# Dry thickness of a spin-coated film at constant viscosity and evaporation rate

## Statement

A resist solution of thickness $h_0$ and solute volume fraction $\phi_0$, with $0<\phi_0<1$, covers a flat disc spinning at constant angular velocity $\omega$. The premises are:

- The liquid is Newtonian, with viscosity $\eta$ and constant density $\rho$. Solute and solvent volumes add.
- The film is well mixed across its depth and starts uniform in radius.
- Viscous stress balances the centrifugal force. Inertia relative to the disc, gravity, surface tension and air drag are omitted.
- The solute is nonvolatile. Solvent evaporates at the rate $e$, a volume per area and time, until the solute fraction $\phi$ reaches 1.

**Constant $\eta$ and $e$.** The dry thickness is

$$h_f=\phi_0h_0\left[1+(1-\phi_0^3)\frac{h_0^3}{h_*^3}\right]^{-1/3},\qquad h_*=\left(\frac{3\eta e}{2\rho\omega^2}\right)^{1/3}.\tag{1}$$

For $\phi_0\ll1$ it reduces to

$$h_d=\phi_0h_0\left(1+\frac{2\rho\omega^2h_0^3}{3\eta e}\right)^{-1/3}.\tag{2}$$

The thickness $h_f$ approaches the Meyerhofer crossover estimate, defined below, in the joint limit $h_0/h_*\to\infty$ and $\phi_0\to0$.

**General statement.** If $\eta(\phi)$ and $e(\phi)$ are positive and continuous on $\phi_0\le\phi\le1$, then

$$\frac1{h_f^3}=\frac1{(\phi_0h_0)^3}+2\rho\omega^2\int_{\phi_0}^{1}\frac{d\phi}{\eta(\phi)\,e(\phi)\,\phi^4}.\tag{3}$$

## Proof with two variables

The state of the film consists of the solute volume $s$ and the solvent volume $l$ per unit area. Its thickness is $h=s+l$, and $\phi=s/h$.

At radius $r$ and height $z$ the radial velocity obeys $\eta\,\partial_z^2v=-\rho\omega^2r$. With no slip at $z=0$ and no shear at $z=h$,

$$v=\frac{\rho\omega^2r}{\eta}\left(hz-\frac{z^2}{2}\right),\qquad q=\int_0^hv\,dz=\frac{\rho\omega^2rh^3}{3\eta}.$$

Outflow therefore removes, per area and time, the volume

$$Q=\frac1r\frac{\partial(rq)}{\partial r}=\frac{2\rho\omega^2h^3}{3\eta}.$$

This does not depend on $r$, so the film stays uniform. For constant coefficients $Q=e$ at $h=h_*$.

Outflow carries both components, while evaporation removes solvent:

$$\dot s=-\phi Q,\qquad \dot l=-(1-\phi)Q-e.$$

It follows that

$$\dot h=-Q-e,\qquad \dot\phi=\frac{\phi e}{h}>0.$$

Since $\dot l\le-e$, the solvent is gone after a finite time. The fraction $\phi$ rises monotonically to 1 and can replace time. Dividing $\dot s$ by $\dot\phi$ and inserting $h=s/\phi$ gives

$$\frac{ds}{d\phi}=-\frac{2\rho\omega^2}{3\eta e}\frac{s^4}{\phi^4},\qquad\text{or}\qquad\frac{d(s^{-3})}{d\phi}=\frac{2\rho\omega^2}{\eta e\,\phi^4}.$$

Integration from $s=\phi_0h_0$ at $\phi_0$ to $s=h_f$ at $\phi=1$ proves (3). For constant $\eta$ and $e$, integration up to any $\phi$ yields

$$\frac1{s^3}=\frac1{(\phi_0h_0)^3}+\frac1{h_*^3}\left(\frac1{\phi_0^3}-\frac1{\phi^3}\right),\tag{4}$$

and setting $\phi=1$ proves (1).

With $x_0=h_0/h_*$, equations (1) and (2) are related by

$$\left(\frac{h_d}{h_f}\right)^3=1-\phi_0^3\,\frac{x_0^3}{1+x_0^3}.$$

Hence $h_d$ lies below $h_f$ by a relative amount smaller than $\phi_0^3$.

## The crossover estimate

Meyerhofer's estimate divides the process into two stages. First the film thins by outflow at fixed $\phi_0$, until the solvent loss by outflow, $(1-\phi_0)Q$, has fallen to $e$. This happens at $h_c=h_*(1-\phi_0)^{-1/3}$, which requires $h_0\ge h_c$. The film then dries without flow, leaving

$$h_M=\phi_0h_c=\phi_0\left[\frac{3\eta e}{2(1-\phi_0)\rho\omega^2}\right]^{1/3}.$$

Dividing (1) by this expression gives

$$\frac{h_f}{h_M}=\left[1+\phi_0+\phi_0^2+\left(\frac{h_c}{h_0}\right)^3\right]^{-1/3}.\tag{5}$$

The estimate thus exceeds $h_f$. For large $h_0$ the ratio tends to $(1+\phi_0+\phi_0^2)^{-1/3}$, which tends to 1 as $\phi_0\to0$. In the limit of large $h_0$, the dry thickness is independent of $h_0$ and proportional to $(\eta e/\omega^2)^{1/3}$.

How thick and how dilute must the initial film be for the estimate to hold? The plot shows the ratio (5) against $h_0/h_c$ for four fixed solute fractions, and each curve levels off once $h_0$ is a few times $h_c$. Only for a dilute solution does the plateau lie close to 1: it is 0.995 for $\phi_0=$ 0.015, but 0.830 for $\phi_0=1/2$.

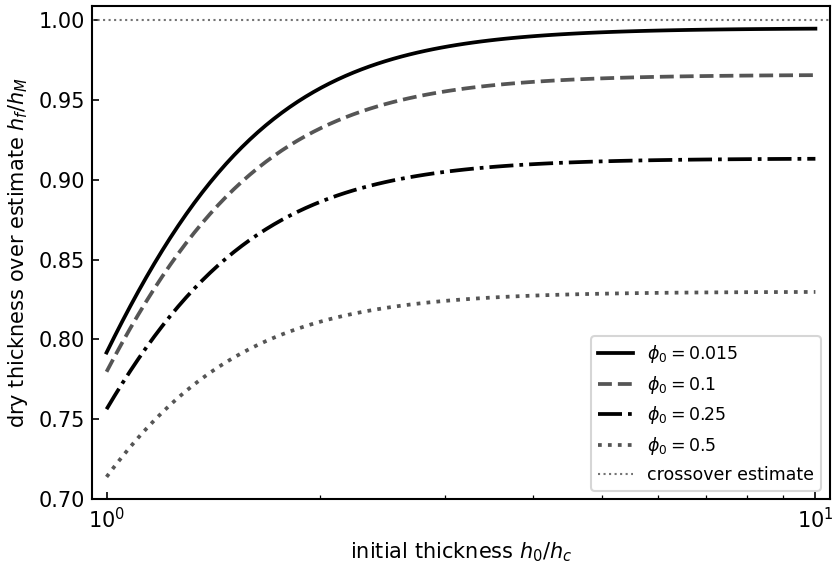

## A dilute model resist

Take a model extreme-ultraviolet resist with $\phi_0=$ 0.015, spun at $\omega=$ 150 rad/s. The assumed parameters are $\rho=$ 1000 kg/m³, a solvent-like viscosity $\eta=$ 0.001 Pa s and $e=$ 200 nm/s. They give $h_*=$ 2.37 µm and $h_M=$ 35.75 nm.

| $h_0$ (µm) | $h_f$ from (1) (nm) | $h_f/h_M$ |
|---|---|---|
| 3 | 31.12 | 0.8704 |
| 5 | 34.39 | 0.9619 |
| 10 | 35.41 | 0.9906 |
| 20 | 35.55 | 0.9944 |
| $\infty$ | 35.57 | 0.9950 |

For $h_0=$ 20 µm, the dry film retains 11.8 % of the initial solute. The dilute form (2) falls short of (1) by the relative amount 1.1 × 10⁻⁶.

## Comparison with a rising viscosity

Let $e$ stay constant and let $\eta(\phi)\ge\eta_0$ throughout, where $\eta_0$ is the constant value used in $h_*$. Suppose also that $\eta\le(1+\delta)\eta_0$ up to a fraction $\phi_1$.

The integral in (3) is bounded above by its value for $\eta=\eta_0$. It is bounded below by setting $\eta=(1+\delta)\eta_0$ up to $\phi_1$ and dropping the rest. The dry thickness $h_f'$ with rising viscosity therefore satisfies

$$h_f\le h_f'\le\left[\frac1{(\phi_0h_0)^3}+\frac{\phi_0^{-3}-\phi_1^{-3}}{(1+\delta)h_*^3}\right]^{-1/3}.\tag{6}$$

Take $h_0=$ 20 µm and the assumed values $\phi_1=$ 0.06 and $\delta=$ 0.1. By (4), the constant-viscosity film has already lost 99.93 % of all the solute it will lose when it reaches $\phi_1$. By (6), $h_f'$ lies between 35.5 nm and 36.9 nm. However steeply the viscosity rises beyond $\phi_1$, the model's dry thickness exceeds (1) by at most 3.8 %.